A chlorine ion enters silicon at 4 MeV and loses energy in two ways: to the electrons, and to whole silicon atoms that it knocks aside (nuclear stopping). If the electrons took everything, with a loss per unit length $k\sqrt E$, the speed would fall linearly with distance and an ion of energy $E$ would have $2\sqrt E/k$ still to go. Panel (b) adds that ideal remainder to the distance $x$ already travelled. The curves are calculated, with $k = 0.90\ \mathrm{eV^{1/2}/nm}$ and a standard screened-potential estimate of the nuclear part.

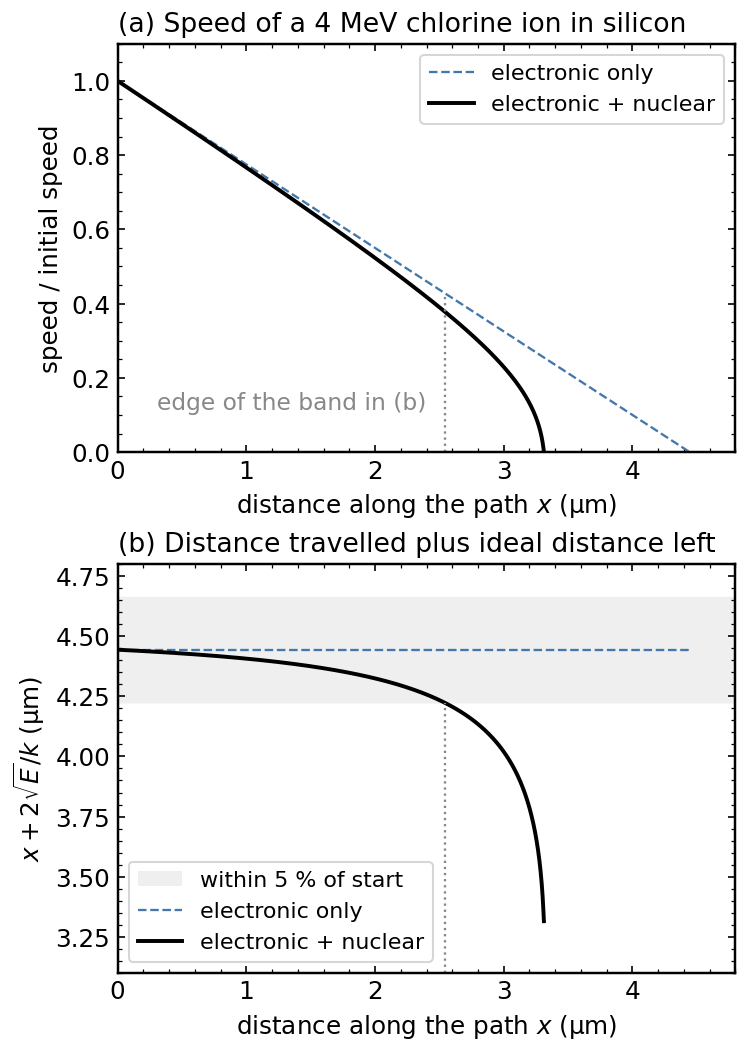

**Task.** Using the shapes alone, decide how the nuclear stopping force behaves as the ion slows from half to one-fifth of its initial speed:

1. It falls in proportion to the speed.
2. It stays constant.
3. It grows.

Then say over what range the electrons-only formula is good enough.

**Line of reasoning**

*Curvature rules out the first option.* The electronic force is itself proportional to speed. A second force of the same kind would merely increase $k$, so the black curve in (a) would be another straight line, steeper from the start. Instead it leaves the surface almost along the dashed line and bends away later. The nuclear share of the loss must therefore rise along the path.

*Slope separates the other two.* Let $R$ be the ratio of nuclear to electronic loss. Each micrometre travelled adds 1 µm to $x$ but removes $(1+R)$ µm from the ideal remainder. The black curve in (b) therefore has slope $-R$: its steepness is the ratio of the two stopping forces. Use the axis numbers to measure it, since the two scales differ.

- Around $x = 2.1$ µm, where panel (a) shows half the initial speed, the curve drops by about 0.15 µm per µm. So $R \approx 0.15$.
- Between 2.95 and 3.2 µm, where the speed passes through one-fifth, measure the drop again and divide by the 0.25 µm travelled.

A constant nuclear force would make $R$ vary as 1/speed, because only the electronic force in the denominator would change. The second slope would then be $0.15 \times 0.5/0.2 \approx 0.4$. The drawn curve is more than twice as steep as that.

**The answer is 3.** Over this stretch the nuclear force grows while the electronic force shrinks. A slower ion spends longer near each silicon atom it passes, and so gives it a stronger push.

**Where the simple formula is good enough**

The grey band allows the sum in (b) to drift by 5 % from its starting value. This has a direct meaning in (a): the formula's speed is then wrong by at most 5 % of the *initial* speed. The black curve leaves the band at about 2.5 µm. Follow the dotted line to the black curve in (a), square the speed fraction there and multiply by 4 MeV: the ion is down to just under 0.6 MeV.

So, by this criterion, the range is **the first 2.5 µm of path, or from 4 MeV down to roughly 0.6 MeV**. By then the ion has lost about 86 % of its energy, and a straight line has described its speed throughout.

The tolerance matters, though. At the edge of the band, the error relative to the speed *still present* is about 13 %, and since energy goes as speed squared, the formula overestimates the remaining energy by a little over a quarter. Someone who needs the local energy that closely should stop using the formula earlier.

The total path is a harder test, because it includes the stretch where nuclear stopping takes over. Compare where the two curves in (a) reach zero: the formula overshoots the fuller result by about a third. It can thus serve for the slowing-down in a layer 2 µm thick and still fail for the place where the ion stops.

This range measures one model against a fuller one. Both share the same approximate electronic law, and other estimates put the electronic stopping at 4 MeV a quarter to a half higher, so an actual implant needs measured or tabulated stopping powers.